# Angular reduction of $\mathbf r\times\boldsymbol\alpha$ and the 6s hyperfine constant of a model caesium atom

**Conventions.** An electron of charge $-e$ and mass $m_e$ is bound by a central potential energy $V(r)$ around a fixed nucleus:

$$H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta m_ec^2+V,\qquad \boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Units are SI unless stated otherwise. Angular momenta are in units of $\hbar$, with $\mathbf J=\mathbf L+\boldsymbol\sigma/2$. A plain $\alpha$ is the fine-structure constant, $\lambda=\hbar/m_ec$, and $\mu_B=ec\lambda/2$. Bound states are written with real radial functions:

$$\psi_{\kappa m}=\frac1r\begin{pmatrix}P\,\Omega_{\kappa m}\\ iQ\,\Omega_{-\kappa m}\end{pmatrix},\qquad \int_0^\infty(P^2+Q^2)\,dr=1 .$$

Here $\kappa=-(l+1)$ for $j=l+\tfrac12$ and $\kappa=l$ for $j=l-\tfrac12$, so that $j(j+1)=\kappa^2-\tfrac14$. With Condon–Shortley phases the spherical spinors are

$$\Omega_{\kappa m}=\begin{pmatrix}-\operatorname{sgn}\kappa\,\sqrt{\dfrac{\kappa+1/2-m}{2\kappa+1}}\;Y_{l,m-1/2}\\ \sqrt{\dfrac{\kappa+1/2+m}{2\kappa+1}}\;Y_{l,m+1/2}\end{pmatrix}.$$

Their properties

$$K\Omega_{\kappa m}=\kappa\,\Omega_{\kappa m},\quad K=-(\boldsymbol\sigma\cdot\mathbf L+1),\qquad \boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa m}=-\Omega_{-\kappa m}\tag{1}$$

and the radial Dirac equations

$$P'+\frac{\kappa}{r}P=\frac{E-V+m_ec^2}{\hbar c}\,Q,\qquad Q'-\frac{\kappa}{r}Q=-\frac{E-V-m_ec^2}{\hbar c}\,P\tag{2}$$

may be used without proof. Round brackets $(\kappa_1|X|\kappa_2)$ denote the spin-angular matrix element between $\Omega_{\kappa_1m}$ and $\Omega_{\kappa_2m}$.

## Problem 1. The angular operator as a commutator

Express the matrix elements of $(\hat{\mathbf r}\times\boldsymbol\sigma)_z$ through those of $\cos\theta$.

**Solution.** The unit vector obeys $[L_i,\hat r_k]=i\epsilon_{ikn}\hat r_n$, and $\hat r_z=\cos\theta$. Therefore

$$[\boldsymbol\sigma\cdot\mathbf L,\cos\theta]=i(\hat r_x\sigma_y-\hat r_y\sigma_x)=i(\hat{\mathbf r}\times\boldsymbol\sigma)_z .$$

The left side equals $-[K,\cos\theta]$. Since $K$ is Hermitian, it acts to the left and to the right by its eigenvalues:

$$(\kappa_1|\,i(\hat{\mathbf r}\times\boldsymbol\sigma)_z\,|\kappa_2)=(\kappa_2-\kappa_1)\,(\kappa_1|\cos\theta|\kappa_2).\tag{3}$$

## Problem 2. The general matrix element

Let $f(r)$ be a real function for which the radial integrals converge. Reduce $M_{ab}=\langle a|f(r)(\mathbf r\times\boldsymbol\alpha)_z|b\rangle$ to one radial integral and find the selection rules. Evaluate the angular factor for the pairs $p_{1/2},p_{3/2}$ and $s_{1/2},d_{3/2}$ at $m=\tfrac12$.

**Solution.** The operator commutes with $J_z$, so we take $m_a=m_b=m$. The matrix $\boldsymbol\alpha$ joins upper to lower components:

$$M_{ab}=\int_0^\infty rf\,\Big[P_aQ_b\,(\kappa_a|i(\hat{\mathbf r}\times\boldsymbol\sigma)_z|{-\kappa_b})-Q_aP_b\,({-\kappa_a}|i(\hat{\mathbf r}\times\boldsymbol\sigma)_z|\kappa_b)\Big]dr .$$

The minus sign comes from conjugating $iQ_a$. By (3) the first bracket carries the factor $-(\kappa_a+\kappa_b)$ and the second $+(\kappa_a+\kappa_b)$. The operator $\boldsymbol\sigma\cdot\hat{\mathbf r}$ is Hermitian, commutes with $\cos\theta$ and has unit square. By (1), reversing both signs of $\kappa$ therefore leaves an element of $\cos\theta$ unchanged, and the two terms combine:

$$\boxed{M_{ab}=-(\kappa_a+\kappa_b)\,(\kappa_a|\cos\theta|{-\kappa_b})\int_0^\infty rf\,(P_aQ_b+Q_aP_b)\,dr}\tag{4}$$

Every element is thus proportional to $\kappa_a+\kappa_b$.

The function $\cos\theta$ is an odd-parity vector component, and reversing the sign of $\kappa_b$ changes $l_b$ by one. A nonzero element needs $l_a+l_b$ even and $|j_a-j_b|\le1$. For equal $j$ this means $\kappa_b=\kappa_a$. For $|j_a-j_b|=1$ the two values of $\kappa$ must have opposite signs, so $\kappa_a+\kappa_b=\pm1$.

At $m=\tfrac12$ the explicit spinors give

$$(1|\cos\theta|2)=(-1|\cos\theta|{-2})=\sqrt{\tfrac23}\,\langle Y_{00}|\cos\theta|Y_{10}\rangle=\frac{\sqrt2}{3}.$$

The factor in front of the integral in (4) is $+\sqrt2/3$ for $p_{1/2},p_{3/2}$ ($\kappa_a=1$, $\kappa_b=-2$) and $-\sqrt2/3$ for $s_{1/2},d_{3/2}$ ($\kappa_a=-1$, $\kappa_b=2$).

## Problem 3. The diagonal element

Evaluate (4) for $a=b$.

**Solution.** By (1), $(\kappa|\cos\theta|{-\kappa})=-(\kappa|W_z|\kappa)$, where $\mathbf W=\hat{\mathbf r}\,(\boldsymbol\sigma\cdot\hat{\mathbf r})$ is a vector operator with respect to $\mathbf J$. Because $\mathbf L\cdot\hat{\mathbf r}=0$,

$$\mathbf J\cdot\mathbf W=\tfrac12(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=\tfrac12 .$$

The projection theorem, applied within one multiplet $j$, gives $(\kappa|W_z|\kappa)=m/[2j(j+1)]$. In (4) the sum of the $\kappa$ values is $2\kappa$ and the radial bracket is $2PQ$. Hence

$$\boxed{\langle\kappa m|f(r)(\mathbf r\times\boldsymbol\alpha)_z|\kappa m\rangle=\frac{2\kappa m}{j(j+1)}\int_0^\infty rf\,PQ\,dr}\tag{5}$$

The sign belongs to the convention in which the lower component is $+iQ$.

## Problem 4. The factor $g_j$

A uniform field $\mathbf B=B\hat{\mathbf z}$ shifts a level by $g_j\mu_BBm$ in first order. Express $g_j$ through $\langle\beta\rangle=\int_0^\infty(P^2-Q^2)\,dr$. Find its nonrelativistic limit and its value for the $1s$ state of a point charge $Ze$ with $Z\alpha<1$.

**Solution.** The substitution $\mathbf p\to\mathbf p+e\boldsymbol{\mathcal A}$ adds $ec\,\boldsymbol\alpha\cdot\boldsymbol{\mathcal A}$ to $H$. For $\boldsymbol{\mathcal A}=\tfrac12\mathbf B\times\mathbf r$ this is $\tfrac12ecB(\mathbf r\times\boldsymbol\alpha)_z$, and (5) with $f=1$ gives

$$g_j=\frac{2\kappa}{j(j+1)\,\lambda}\int_0^\infty rPQ\,dr .$$

Multiply the first of equations (2) by $rP$ and the second by $rQ$, and add. The energy and the potential cancel:

$$\frac r2\,(P^2+Q^2)'+\kappa(P^2-Q^2)=\frac2\lambda\,rPQ .$$

For a bound state $r(P^2+Q^2)$ vanishes at both ends, so the first term integrates to $-\tfrac12$. Thus

$$g_j=\frac{\kappa\left(\kappa\langle\beta\rangle-\frac12\right)}{j(j+1)}.\tag{6}$$

In the limit $\langle\beta\rangle\to1$ this becomes the Landé factor $2\kappa/(2\kappa+1)$, which is $2$, $\tfrac23$ and $\tfrac43$ for $s_{1/2}$, $p_{1/2}$ and $p_{3/2}$.

For $V=-Z\alpha\hbar c/r$ the energies are proportional to $m_e$ by dimensional analysis. The Hellmann–Feynman theorem with $\partial H/\partial m_e=\beta c^2$ then gives $\langle\beta\rangle=E/m_ec^2$. The Dirac–Coulomb ground state has $E=m_ec^2\sqrt{1-Z^2\alpha^2}$, so

$$g_{1s}=\tfrac23\left(1+2\sqrt{1-Z^2\alpha^2}\right).$$

For $Z$ = 55 this is 1.888.

## Problem 5. The dipole hyperfine constant

The nucleus carries a point dipole $\boldsymbol\mu=g_I\mu_N\mathbf I$, with $\mu_N=e\hbar/2m_p$. Find the constant $A$ of the first-order interaction $A\,\mathbf I\cdot\mathbf J$, and its nonrelativistic limit for an $s$ state.

**Solution.** The vector potential $\boldsymbol{\mathcal A}=(\mu_0/4\pi)\,\boldsymbol\mu\times\mathbf r/r^3$ gives

$$H_{\rm hf}=\frac{\mu_0}{4\pi}\,ec\,g_I\mu_N\,\mathbf I\cdot\frac{\mathbf r\times\boldsymbol\alpha}{r^3}.$$

Within one level the Wigner–Eckart theorem makes the electronic vector proportional to $\mathbf J$. The constant of proportionality is (5) with $f=r^{-3}$, divided by $m$:

$$A=\frac{\mu_0}{4\pi}\,ec\,g_I\mu_N\,\frac{2\kappa}{j(j+1)}\int_0^\infty\frac{PQ}{r^2}\,dr .\tag{7}$$

In the nonrelativistic limit $E-V+m_ec^2$ is replaced by $2m_ec^2$ in (2). For $\kappa=-1$ and $P=rR$ this gives $Q=\tfrac12\lambda rR'$. The integral becomes $\tfrac12\lambda\int_0^\infty RR'\,dr=-\tfrac14\lambda R(0)^2$. With $2\kappa/[j(j+1)]=-\tfrac83$ and $R(0)^2=4\pi|\psi(0)|^2$ we obtain the Fermi contact formula

$$A_{\rm nr}=\tfrac43\,\mu_0\mu_B\,g_I\mu_N\,|\psi(0)|^2 .\tag{8}$$

## Problem 6. The radial integral for a weakly bound electron

Use atomic units here and in Problem 7, so that $c=1/\alpha$, and write $E=c^2+\varepsilon$. Take as premises that $V=-Z/r$ in an inner region, that $\varepsilon$ is set to zero there, and that the integral in (7) is evaluated with this inner solution continued to infinity. Find the integral up to normalisation, for $\gamma=\sqrt{\kappa^2-Z^2\alpha^2}>\tfrac12$.

**Solution.** Put $x=\sqrt{8Zr}$ and $D=r\,d/dr=\tfrac12x\,d/dx$. Equations (2) become

$$(D+\kappa)P=\left(\frac{2r}{\alpha}+Z\alpha\right)Q,\qquad (D-\kappa)Q=-Z\alpha P .$$

Eliminating $P$ gives $D^2Q=(\gamma^2-x^2/4)\,Q$, which is Bessel's equation of order $2\gamma$. The solution regular at the origin is

$$Q=NZ\alpha\,J_{2\gamma}(x),\qquad P=N\left[\kappa J_{2\gamma}(x)-\frac x2\,\frac{dJ_{2\gamma}}{dx}\right].\tag{9}$$

Now $dr/r^2=16Z\,dx/x^3$. Integrate the derivative term by parts; the boundary term $J_{2\gamma}^2/x^2$ vanishes at both ends because $\gamma>\tfrac12$. This leaves

$$\int_0^\infty\frac{PQ}{r^2}\,dr=16Z^2\alpha N^2\left(\kappa-\tfrac12\right)\int_0^\infty\frac{J_{2\gamma}^2}{x^3}\,dx .$$

The Weber–Schafheitlin integral $\int_0^\infty J_s^2\,x^{-3}dx=1/[4s(s^2-1)]$, valid for $s>1$, yields

$$\int_0^\infty\frac{PQ}{r^2}\,dr=\frac{Z^2\alpha N^2\,(2\kappa-1)}{\gamma(4\gamma^2-1)} .\tag{10}$$

## Problem 7. Normalisation

Take three further premises:

- The inner region extends to $x\gg1$, where it joins a nonrelativistic WKB wave.
- The norm is that of the WKB wave between its turning points, with the squared cosine replaced by $\tfrac12$.
- The levels are $\varepsilon_n=-1/(2\nu^2)$, with $\nu=n-\delta$ and a quantum defect $\delta$ independent of $n$.

Find $N$ and $A$.

**Solution.** With the local radial momentum $p(r)$, the WKB wave is $P=Cp^{-1/2}\cos\left(\int p\,dr+\text{const}\right)$. Its norm gives $\tfrac12C^2\int dr/p=1$. Differentiate the Bohr–Sommerfeld condition $\int p\,dr=\pi(n+\text{const})$ with respect to $n$, using $\partial p/\partial\varepsilon=1/p$:

$$\frac{d\varepsilon}{dn}\int\frac{dr}{p}=\pi,\qquad\text{so}\qquad C^2=\frac2\pi\,\frac{d\varepsilon}{dn}.$$

In the joining region $p=\sqrt{2Z/r}=4Z/x$, and the squared WKB amplitude is $C^2x/4Z$. For large $x$ the Bessel function has amplitude $\sqrt{2/\pi x}$, so $P$ in (9) has squared amplitude $N^2x/2\pi$. Equating the two gives

$$N^2=\frac1Z\,\frac{d\varepsilon}{dn}=\frac{1}{Z\nu^3}.$$

To restore units, note that (10) is in units of $a_0^{-2}$, with $a_0$ the Bohr radius. Also $(\mu_0/4\pi)\,ec\,\mu_N/a_0^2=\tfrac12\alpha\,(m_e/m_p)\,E_h$, with $E_h$ the Hartree energy. Equation (7) becomes

$$A=\alpha^2\,\frac{m_e}{m_p}\,g_I\,\frac{Z}{\nu^3}\,\frac{\kappa(2\kappa-1)}{j(j+1)\,\gamma(4\gamma^2-1)}\,E_h .\tag{11}$$

For an $s$ state this factorises:

$$A=A_{\rm nr}F_{\rm rel},\qquad A_{\rm nr}=\frac43\,\alpha^2\,\frac{m_e}{m_p}\,g_I\,\frac{Z}{\nu^3}\,E_h,\qquad F_{\rm rel}=\frac{3}{\gamma(4\gamma^2-1)} .\tag{12}$$

As $Z\alpha\to0$, $F_{\rm rel}\to1$. Comparison with (8) then gives the Fermi–Segrè density $|\psi(0)|^2=Z/(\pi\nu^3a_0^3)$.

The plot below shows the factor $F_{\rm rel}$ of (12) against $Z$ for an $s$ state ($\kappa=-1$) and a point nucleus; it depends on neither $\nu$ nor $g_I$. It stays close to $1$ for light atoms, reaches 1.39 for caesium ($Z$ = 55) and then rises ever more steeply. It diverges as $\gamma\to\tfrac12$, at $Z=\sqrt3/(2\alpha)$ = 118.7, where the radial integral of Problem 6 ceases to converge at the origin.

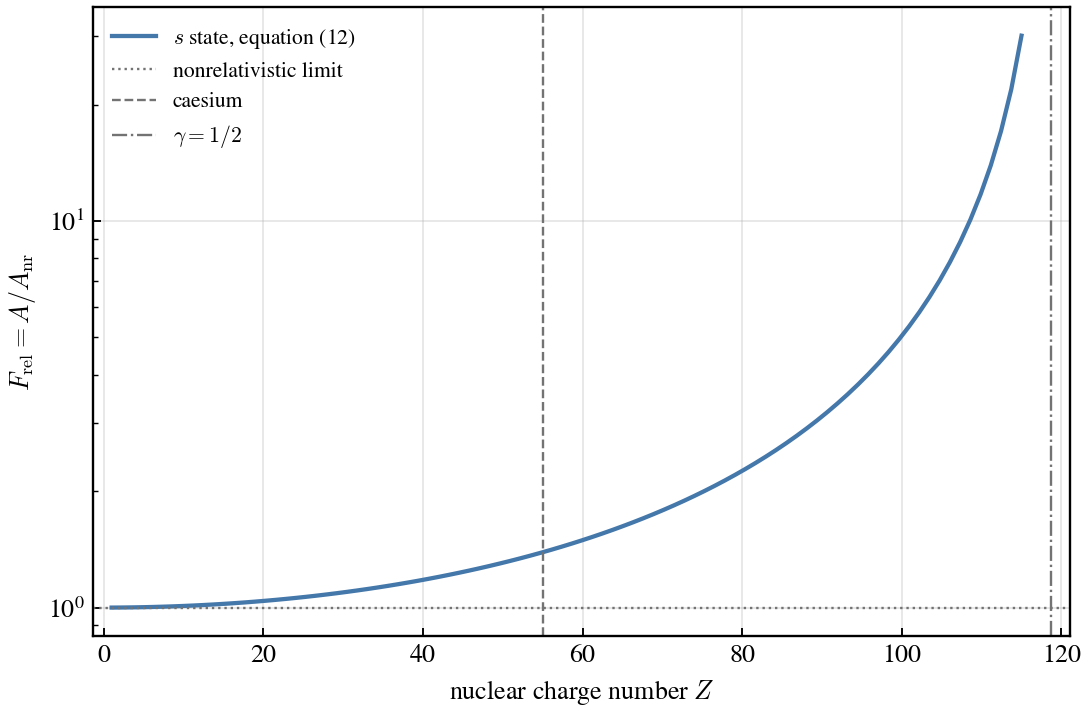

## Problem 8. The 6s level of a model caesium atom

Model caesium as one $6s$ electron in the central field of a closed-shell core and a point nucleus with $Z$ = 55, under the premises of Problems 5 to 7. The assumed parameters of the model are a binding energy of 3.9 eV, a nuclear spin $I$ = 3.5 and a nuclear moment $g_II\mu_N$ of 2.6 nuclear magnetons. Find $A$ and the hyperfine splitting.

**Solution.** The state has $\kappa=-1$ and $j=\tfrac12$. The binding energy $E_b=E_h/2\nu^2$ fixes $\nu$, and the other quantities follow in turn.

| Quantity | Value in the model |
|---|---|
| $\nu=\sqrt{E_h/2E_b}$ | 1.868 |
| $\delta=6-\nu$ | 4.132 |
| $g_I$ | 0.743 |
| $\gamma=\sqrt{1-Z^2\alpha^2}$ | 0.9159 |
| $Z/(\pi\nu^3)$, the Fermi–Segrè density in units of $a_0^{-3}$ | 2.69 |
| $A_{\rm nr}/h$ | 1.60 GHz |
| $F_{\rm rel}$ | 1.39 |

The condition $\gamma>\tfrac12$ of Problem 6 is met. Both $\kappa$ and the radial integral (10) are negative, so $A$ has the sign of $g_I$ and is positive. Equation (12) gives the model's hyperfine constant:

$A/h$ = **2.22 GHz**.

With the total angular momentum $\mathbf F=\mathbf I+\mathbf J$, the level shifts are

$$\Delta E_F=\frac{A}{2}\,[F(F+1)-I(I+1)-j(j+1)] .$$

The level $F=I+\tfrac12$ is shifted by $+AI/2$ and the level $F=I-\tfrac12$ by $-A(I+1)/2$. The hyperfine splitting of the model's $6s$ level is therefore

$(\Delta E_{I+1/2}-\Delta E_{I-1/2})/h=(I+\tfrac12)\,A/h$ = **8.87 GHz**.